SIXTH-POWER MOBILITY LAW FROM THICKNESS FLUCTUATIONS

**Statement**

A film of mean thickness t confines carriers between hard walls. Its local thickness is t + d(r), where r is the position in the plane. The carriers have mass m_z normal to the film and isotropic mass m in the plane. They fill one parabolic subband to a sheet density n. If scattering by d is treated to lowest order, and the rms height Δ and correlation length Λ of d do not depend on t, then at fixed n

μ ∝ t⁶.

For the Gaussian correlation ⟨d(r)d(r′)⟩ = Δ² exp(−|r − r′|²/Λ²) the mobility at zero temperature is

μ = e m_z² t⁶ / [π⁵ ħ m² Δ² Λ² G(a)],

G(a) = e^(−a) [I₀(a) − I₁(a)],  a = πnΛ².

Here e is the elementary charge, and I₀ and I₁ are modified Bessel functions of the first kind.

**Premises and conventions**

1. The lower wall is flat at z = 0 and the upper wall lies at z = t + d(r). The wave function vanishes at both walls, and the potential between them is constant.
2. The fluctuation d has zero mean, and its statistics are homogeneous and isotropic in the plane. Scattering probabilities are averaged over realisations of d.
3. Carrier energies are counted upward from the band edge, for holes as for electrons. There is one valley with twofold spin degeneracy, and scattering conserves spin.
4. The temperature is zero, and the Fermi level lies below the second subband.
5. Thickness fluctuations are the sole source of scattering. The potential they produce is unscreened, and transition rates follow from the Born approximation (Fermi's golden rule with the first-order matrix element). Transport obeys the linearised Boltzmann equation.

**Proof**

*Step 1: the local level.* For a uniform film of thickness w, the normalised ground function and its energy are

φ₁(z; w) = √(2/w) sin(πz/w),  E₁(w) = π²ħ²/(2m_z w²).

Differentiation gives dE₁/dw = −π²ħ²/(m_z w³). A local thickness error d therefore shifts the level, to first order, by

V(r) = −γ d(r),  γ = π²ħ²/(m_z t³).

A thicker spot lowers the level and a thinner spot raises it. The next term of the expansion is 3π²ħ²d²/(2m_z t⁴), which is −3d/(2t) times the first-order term.

*Step 2: why V is the whole first-order potential.* Put w(r) = t + d(r) and expand the full wave function in local subband functions, ψ(r, z) = Σ_j χ_j(r) φ_j(z; w(r)). Let ∇ act in the plane. Projecting the Schrödinger equation on φ_i gives

−(ħ²/2m)[∇²χ_i + Σ_j (2A_ij·∇χ_j + B_ij χ_j)] + E_i(w) χ_i = E χ_i,

A_ij = ∫ φ_i ∇φ_j dz,  B_ij = ∫ φ_i ∇²φ_j dz,

with both integrals taken from 0 to w(r).

Consider the terms within subband 1. Since φ₁ is normalised and vanishes at the upper wall, A₁₁ = ½∇∫φ₁² dz = 0. Taking the divergence of this result gives

B₁₁ = −∫ |∇φ₁|² dz = −(π²/3 + 1/4) |∇d|²/w²,

which is of second order in d.

The couplings between different subbands begin at first order in d. A carrier that starts and ends in subband 1 must use two of them, so they contribute to its amplitude from second order onward. Elastic scattering at the Fermi level has its final states in subband 1 by premise 4. To first order in d, the scattering potential is thus V(r) = −γd(r).

*Step 3: the matrix element.* Take plane waves e^(ik·r)/√A on an area A and set q = k′ − k. Then

⟨k′|V|k⟩ = −(γ/A) ∫ d(r) e^(−iq·r) d²r.

The mean square contains a double integral over r and r′. The correlation depends on r − r′ alone, so one integration yields A:

⟨|⟨k′|V|k⟩|²⟩ = γ² S(q)/A,  S(q) = ∫ ⟨d(r)d(0)⟩ e^(−iq·r) d²r.

For the Gaussian correlation,

S(q) = πΔ²Λ² exp(−q²Λ²/4).

*Step 4: the transport rate.* Let θ be the angle between k and k′. The golden rule, weighted by 1 − cos θ, gives

1/τ = (2π/ħ) Σ_k′ [γ²S(q)/A] (1 − cos θ) δ(E_k − E_k′).

The sum runs over one spin and becomes A/(4π²) ∫ k′ dk′ dθ. Since E_k′ = ħ²k′²/(2m) from the subband bottom, ∫ k′ δ(E_k − E_k′) dk′ = m/ħ². The integrand is even in θ, so

1/τ = [mγ²/(πħ³)] ∫₀^π (1 − cos θ) S(q) dθ,  q = 2k sin(θ/2).

Inserting γ gives

1/τ = [π³ħm/(m_z² t⁶)] ∫₀^π (1 − cos θ) S(q) dθ.

*Step 5: from rate to mobility.* Let a constant force K act along x, and let v be the velocity. The stationary linearised Boltzmann equation is

K v_x ∂f₀/∂E = Σ_k′ W(k, k′) [f₁(k′) − f₁(k)],

where f₀ is the equilibrium distribution, f₁ its first-order change and W the transition rate. Try f₁ = −Kτv_x ∂f₀/∂E. Because W is even in θ, the part of v′_x odd in θ cancels and v′_x is replaced by v_x cos θ. The right side becomes −f₁/τ, which equals the left side, so the trial function is the solution.

At zero temperature −∂f₀/∂E is a delta function at the Fermi level. With the density of states m/(πħ²) and the angular average v_F²/2 of v_x², the mean drift velocity is

(Kτ/n) · [m/(πħ²)] · (v_F²/2) = Kτ/m.

The last equality uses v_F = ħk_F/m and n = k_F²/(2π). For a force of magnitude e times the field, μ = eτ/m.

*Step 6: the power of t.* At fixed n the Fermi wave number k_F = √(2πn) is fixed. The angular integral at k = k_F contains k_F and S(q), neither of which depends on t. The thickness enters through the prefactor t⁻⁶ of 1/τ, hence μ ∝ t⁶. This argument holds for every correlation function that is independent of t and gives a finite, non-zero angular integral.

*Step 7: the closed form.* On the Fermi circle q² = 2k_F²(1 − cos θ), so the exponent q²Λ²/4 equals a(1 − cos θ) with a = k_F²Λ²/2 = πnΛ². The integral representations πI₀(a) = ∫₀^π e^(a cos θ) dθ and πI₁(a) = ∫₀^π cos θ e^(a cos θ) dθ give

∫₀^π (1 − cos θ) e^(−a(1 − cos θ)) dθ = πG(a).

Therefore

1/τ = π⁵ħmΔ²Λ²G(a)/(m_z² t⁶),

and μ = eτ/m is the stated formula. ∎

**Consequences**

*Thickness range.* The Fermi energy above the subband bottom is πħ²n/m, and the second subband lies 3π²ħ²/(2m_z t²) above the first. Premise 4 therefore requires

t < t_max = √[3πm/(2m_z n)].

*Fixed volume density.* If n = Nt with N constant, then a is proportional to t and the local exponent becomes

d ln μ/d ln t = 6 − d ln G/d ln a = 6 + 2a − I₁(a)/[I₀(a) − I₁(a)].

Raising a lowers the integrand of step 7 at every angle between 0 and π. G therefore falls with a, and this exponent exceeds 6. The sixth power belongs to fixed sheet density.

*Screening.* A static screening function ε(q) that does not depend on t replaces S(q) by S(q)/ε(q)². The angular integral changes, but the factor t⁶ remains.

**Numerical illustration: a quasi-two-dimensional tellurium film**

The film is represented by the hard-wall model with a thickness of 4 nm. The assumed masses are m = 0.3 m_e in the plane and m_z = 0.2 m_e normal to it, where m_e is the free-electron mass. The assumed roughness has Δ = 0.2 nm and Λ = 2 nm. The sheet density is set to n = 5 × 10¹² cm⁻². The results belong to this model, since its masses and roughness are assumed.

1. The level slope is γ = 58.8 meV/nm, so a thickness error equal to Δ shifts the level by 11.8 meV in magnitude. For that error the second-order term is 7.50 % of the first-order term in magnitude.

2. The Fermi energy is 39.9 meV and the subband spacing is 353 meV. The second subband is empty, and the single-subband condition holds up to t_max = 11.9 nm.

3. The roughness parameter is a = 0.628, which gives G(a) = 0.411.

4. The transport time is τ = 234 fs. The corresponding width ħ/τ = 2.81 meV is smaller than the Fermi energy.

5. The mobility limited by thickness fluctuations is

μ = 1370 cm²/(V s).

With the same n, Δ, Λ and masses, a film of 3 nm has μ = 244 cm²/(V s). The ratio of the two mobilities is (3/4)⁶ = 0.178: thinning the model film by 25 % removes 82.2 % of this mobility.

The thickness t is varied in the figure, which shows the mobility on logarithmic axes for fixed n = 5 × 10¹² cm⁻² and for fixed N = 1.25 × 10¹⁹ cm⁻³, with m = 0.3 m_e, m_z = 0.2 m_e, Δ = 0.2 nm and Λ = 2 nm in both cases. At fixed sheet density the curve is a straight line of slope 6. At fixed volume density it is steeper throughout, and the two cross at t = 4 nm, where their sheet densities agree.

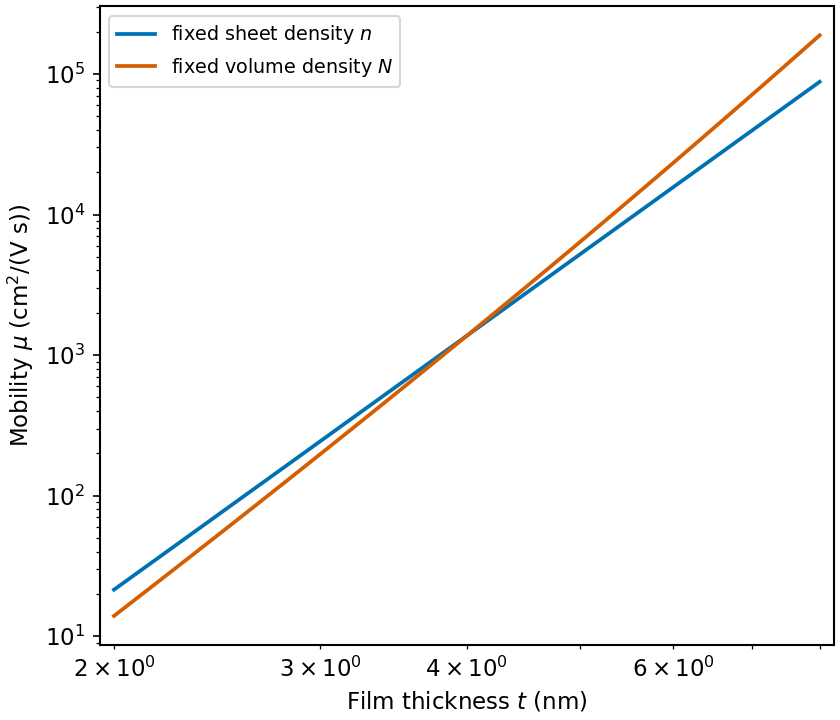

